\section*{Office hours: how surface recombination falls with oxide charge}

\textbf{Student:} Corona ions on a thermal oxide pull carriers to the silicon surface. Recombination consumes carriers. Why should it fall when they pile up there?

\textbf{Lecturer:} Each recombination event needs one electron and one hole, and the charge attracts one kind while it repels the other. The claim is that the effective surface recombination velocity obeys
\begin{equation}
S_{\mathrm{eff}}=\frac{2\varepsilon kT\,S_m\,(N+\Delta n)}{Q^2}.
\label{law}
\end{equation}
Here $Q>0$ is the magnitude of the net charge per area of oxide and interface, $\varepsilon$ the permittivity of silicon, $N$ the net density of fully ionised dopants and $\Delta n$ the excess density of electrons and of holes. $S_m$ is the capture velocity of the repelled carrier.

\textbf{Student:} Fix the conventions first. Effective with respect to what?

\textbf{Lecturer:} Let $x$ run from the interface, $x=0$, into the silicon. Call the attracted density $a$ and the repelled density $m$. The subscript $s$ marks $x=0$, and $d$ marks the edge of the space-charge region, where the silicon is neutral. If $U$ is the net recombination rate per area at the interface, then $S_{\mathrm{eff}}=U/\Delta n$, with $\Delta n$ taken at $d$. The elementary charge is $q>0$. The field above the oxide is taken as zero, so Gauss's law gives a field of magnitude $Q/\varepsilon$ in the silicon at $x=0$.

\subsection*{First route: potential and mass action}

\textbf{Student:} Start with the surface density. Where does the square of $Q$ come from?

\textbf{Lecturer:} From one integration of Poisson's equation. Assume Boltzmann statistics and flat quasi-Fermi levels for both carriers between $d$ and the surface. With $u\ge 0$ the band bending in units of $kT$,
\begin{equation}
a=a_d\,e^{u},\qquad m=m_d\,e^{-u}.
\label{boltz}
\end{equation}
The dopant charge cancels the mobile charge at $d$, so for uniform doping Poisson's equation reads
\begin{equation}
\frac{d^2u}{dx^2}=\frac{q^2}{\varepsilon kT}\left[a_d e^{u}-m_d e^{-u}-(a_d-m_d)\right].
\end{equation}
Multiply by $du/dx$ and integrate from $d$, where $u$ and $du/dx$ vanish. At the surface $|du/dx|=qQ/(\varepsilon kT)$, and therefore
\begin{equation}
\frac{Q^2}{2\varepsilon kT}=a_s+m_s-a_d-m_d-(a_d-m_d)\,u_s .
\label{first}
\end{equation}

\textbf{Student:} The last term changes sign between accumulation and inversion. Doesn't that spoil a common law?

\textbf{Lecturer:} It changes sign because $a_d-m_d=N$ in accumulation and $-N$ in inversion. Strong charging is the premise that $a_s$ far exceeds $m_s$, $a_d+m_d$ and $Nu_s$. Both cases then give
\begin{equation}
a_s=\frac{Q^2}{2\varepsilon kT}.
\label{as}
\end{equation}

\textbf{Student:} That settles the abundant carrier. The scarce one limits the rate.

\textbf{Lecturer:} Its density follows from the product. Equation (\ref{boltz}) gives $a_sm_s=a_dm_d$. For interface traps at one level, the Shockley--Read--Hall rate is
\begin{equation}
U=\frac{a_sm_s-n_i^2}{(a_s+a_1)/S_m+(m_s+m_1)/S_a},
\label{srh}
\end{equation}
where $n_i$ is the intrinsic density, $S_a$ is the capture velocity of the attracted carrier, and $a_1$, $m_1$ are the densities that would hold with the Fermi level at the trap level. Let $a_s/S_m$ dominate the denominator. Then
\begin{equation}
U=\frac{S_m\,(a_dm_d-n_i^2)}{a_s}.
\label{usimple}
\end{equation}

\textbf{Student:} In inversion the repelled carrier is the majority carrier. Surely the numerator differs?

\textbf{Lecturer:} It is a product, so it doesn't matter which factor is called attracted. Let the equilibrium majority and minority densities in the neutral silicon be $M_0$ and $c_0$, with $M_0c_0=n_i^2$ and $M_0-c_0=N$. Then
\begin{equation}
a_dm_d-n_i^2=(M_0+\Delta n)(c_0+\Delta n)-M_0c_0=\Delta n\,(N+2c_0+\Delta n).
\label{prod}
\end{equation}
With $c_0\ll N$ this is $\Delta n\,(N+\Delta n)$. Insert it and (\ref{as}) into (\ref{usimple}), divide by $\Delta n$, and (\ref{law}) follows.

\subsection*{Second route: force balance and flux}

\textbf{Student:} You assumed that the repelled carriers keep a flat quasi-Fermi level. Yet they flow to the surface, and a flow needs a gradient. Can you do without that assumption in the charged layer?

\textbf{Lecturer:} Yes, by following forces and fluxes instead of a potential. Consider a layer $0\le x\le w$ in which the attracted carriers supply the space charge. Let $\sigma(x)$ be the magnitude of the space charge per area deeper than $x$. Then $\sigma(0)=Q$, the field has magnitude $E=\sigma/\varepsilon$, and $d\sigma/dx=-qa$. The total electric force per area that pulls the attracted carriers towards the oxide is
\begin{equation}
\int_0^w qaE\,dx=-\int_0^w\frac{\sigma}{\varepsilon}\frac{d\sigma}{dx}\,dx=\frac{Q^2-\sigma_w^2}{2\varepsilon},
\label{force}
\end{equation}
with $\sigma_w=\sigma(w)$.

\textbf{Student:} Why half of $Q$ times the surface field?

\textbf{Lecturer:} Carriers deeper in the layer feel a smaller field, because the carriers in front of them screen the oxide charge. The integral does that averaging. The attracted carriers form a classical ideal gas of pressure $akT$. In force balance the pressure difference $kT(a_s-a_w)$ equals (\ref{force}). Strong charging means here that $a_w\ll a_s$ and $\sigma_w^2\ll Q^2$, so $a_s=Q^2/(2\varepsilon kT)$ again.

\textbf{Student:} And the repelled carriers, without their flat level?

\textbf{Lecturer:} Let $J$ be their flux towards the surface and $D$ their constant diffusion coefficient. Diffusion carries them in and the field drives them back. With the Einstein relation,
\begin{equation}
J=D\frac{dm}{dx}-\frac{DqE}{kT}\,m .
\label{flux}
\end{equation}
Local force balance of the attracted gas is $-kT\,da/dx=qaE$. It removes $E$ from (\ref{flux}):
\begin{equation}
J=\frac{D}{a}\frac{d(am)}{dx}.
\label{product}
\end{equation}

\textbf{Student:} So the product is no longer constant.

\textbf{Lecturer:} Its change is what drives the flux. In steady state without recombination inside the layer, $J$ is uniform. Multiply (\ref{product}) by $a/D$ and integrate:
\begin{equation}
(am)_w-a_sm_s=\frac{J}{D}\int_0^w a\,dx=\frac{J\,(Q-\sigma_w)}{qD}.
\label{drop}
\end{equation}
Between $w$ and $d$ take the product as constant and recombination as absent, so that $(am)_w=a_dm_d$ and $J=U$.

\textbf{Student:} You still need a boundary condition at the interface. Are you going to borrow the trap formula?

\textbf{Lecturer:} Detailed balance is enough. Let the abundant attracted carriers keep the traps filled with their own kind. Repelled carriers are then captured at the rate $S_mm_s$ and emitted at a constant rate. In the dark, at the same $Q$ and hence the same $a_s$, the two rates cancel at $m_s=n_i^2/a_s$. The net rate is
\begin{equation}
J=S_m\left(m_s-\frac{n_i^2}{a_s}\right).
\label{bc}
\end{equation}
Eliminate $m_s$ between (\ref{drop}) and (\ref{bc}):
\begin{equation}
a_dm_d-n_i^2=J\left[\frac{a_s}{S_m}+\frac{Q-\sigma_w}{qD}\right].
\end{equation}
The two terms act as resistances in series, one for capture and one for transport. With $a_dm_d-n_i^2=\Delta n\,(N+\Delta n)$,
\begin{equation}
S_{\mathrm{eff}}=\frac{N+\Delta n}{Q^2/(2\varepsilon kT\,S_m)+(Q-\sigma_w)/(qD)} .
\label{series}
\end{equation}

\textbf{Student:} That isn't the inverse-square law. There is a term linear in $Q$.

\textbf{Lecturer:} Compare the two terms. Define the length
\begin{equation}
L=\frac{2\varepsilon kT}{qQ}.
\end{equation}
Since $0\le\sigma_w\le Q$, the transport term is at most $S_mL/D$ times the capture term. For $S_mL/D\ll1$ it drops out and (\ref{law}) remains. The same condition makes the relative change of $am-n_i^2$ across the layer small, so the flat level of the repelled carriers there is now a result.

\subsection*{Numbers for a charged oxide}

\textbf{Student:} Put numbers in, and don't use the shortened formula to test itself.

\textbf{Lecturer:} Take n-type silicon at 300 K with $N=$ 10¹⁵ cm$^{-3}$, $\Delta n=$ 10¹⁵ cm$^{-3}$ and $Q/q=$ 10¹² cm$^{-2}$. The compiled static dielectric constant is 11.7 (Ioffe Institute, 300 K). The model interface has assumed capture velocities $S_p=$ 10³ cm/s for holes and $S_n=$ 10⁴ cm/s for electrons. Its traps lie at the intrinsic level, so $a_1=m_1=n_i$, with an assumed $n_i=$ 10¹⁰ cm$^{-3}$.

Equation (\ref{as}) gives $a_s=$ 2.99 × 10¹⁸ cm$^{-3}$. For each polarity, the full calculation solves (\ref{first}) for $u_s$ and puts the densities into (\ref{srh}) without shortening it:

\begin{center}
\begin{tabular}{llcc}
Oxide charge & Repelled carrier & Law (cm/s) & Full calculation (cm/s)\\
\hline
positive & holes & 0.669 & 0.666\\
negative & electrons & 6.69 & 6.70
\end{tabular}
\end{center}

Law and full calculation agree within 1 per cent in both rows.

Towards small charge the full curves bend below the straight lines of the law, because the premise of strong charging fails there. The plot shows $S_{\mathrm{eff}}$ against $Q/q$ for both polarities, with $T=$ 300 K, $N=$ 10¹⁵ cm$^{-3}$, $\Delta n=$ 10¹⁵ cm$^{-3}$ and the same model interface held fixed. At large charge each full curve merges with its line, along which $S_{\mathrm{eff}}$ falls as $1/Q^2$.

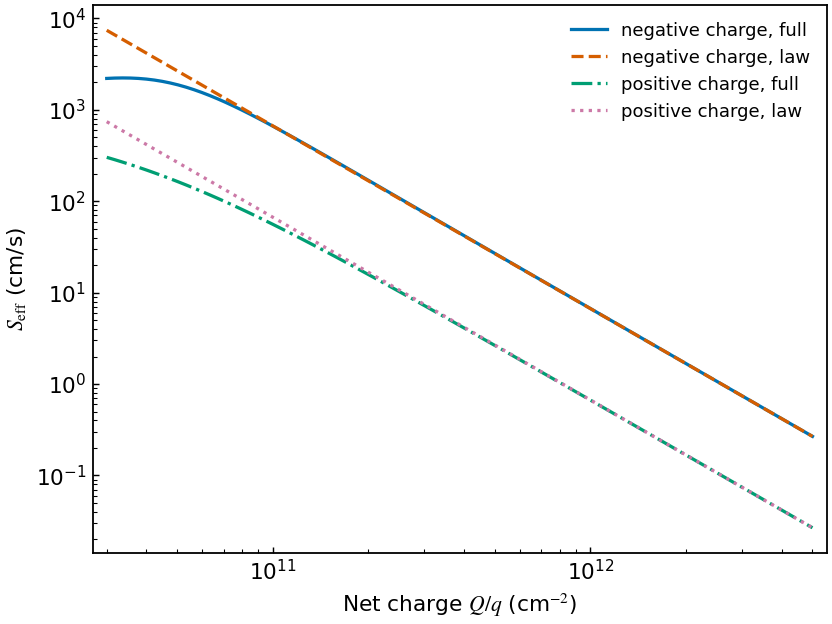

\textbf{Student:} The same magnitude of charge gives two different velocities. So the polarity matters after all?

\textbf{Lecturer:} It matters through $S_m$. Positive charge accumulates electrons and makes $S_m=S_p$; negative charge inverts the surface and makes $S_m=S_n$. The prefactor is common, so the ratio of the two velocities in the law is $S_n/S_p$.

\textbf{Student:} And the transport term?

\textbf{Lecturer:} Here $L=$ 3.34 nm. With an assumed $D=$ 10 cm$^2$/s for the repelled electrons, $S_nL/D=$ 3.34 × 10⁻⁴. In this model, transport through the layer lowers $S_{\mathrm{eff}}$ by at most 0.033 per cent.

\textbf{Student:} Then if I double the net charge $Q$, I should find a quarter of the velocity?

\textbf{Lecturer:} Yes, at fixed $T$, $N$, $\Delta n$ and $S_m$. Keep $\Delta n$ fixed while you compare: for $\Delta n\ll N$ the velocity is independent of injection, while for $\Delta n\gg N$ it grows in proportion to $\Delta n$.

\subsection*{What each route assumes}

\textbf{Student:} Both routes use Gauss's law and a classical gas. What is independent about them?

\textbf{Lecturer:} The method by which each density is found. These premises are shared:
\begin{itemize}
\item a planar surface, a given net charge $Q$ and zero field above the oxide;
\item Boltzmann statistics, strong charging and $c_0\ll N$;
\item steady state, with no recombination between $d$ and the interface.
\end{itemize}
The first route adds:
\begin{itemize}
\item uniform, fully ionised doping through the space-charge region;
\item flat quasi-Fermi levels of both carriers from $d$ to the surface;
\item the Shockley--Read--Hall rate at one trap level, with $a_s/S_m$ dominant in its denominator.
\end{itemize}
The second route adds:
\begin{itemize}
\item a layer whose space charge comes from the attracted carriers, which are in force balance;
\item a constant $D$, the Einstein relation and $S_mL/D\ll1$ for the repelled carriers;
\item a constant product $am$ from $w$ to $d$;
\item traps kept filled by the attracted carriers, with emission fixed by detailed balance.
\end{itemize}
The first route finds $a_s$ from a potential and $m_s$ from mass action. The second finds $a_s$ from a pressure and the recombination rate from a flux through two resistances. Under their stated premises, both give (\ref{law}).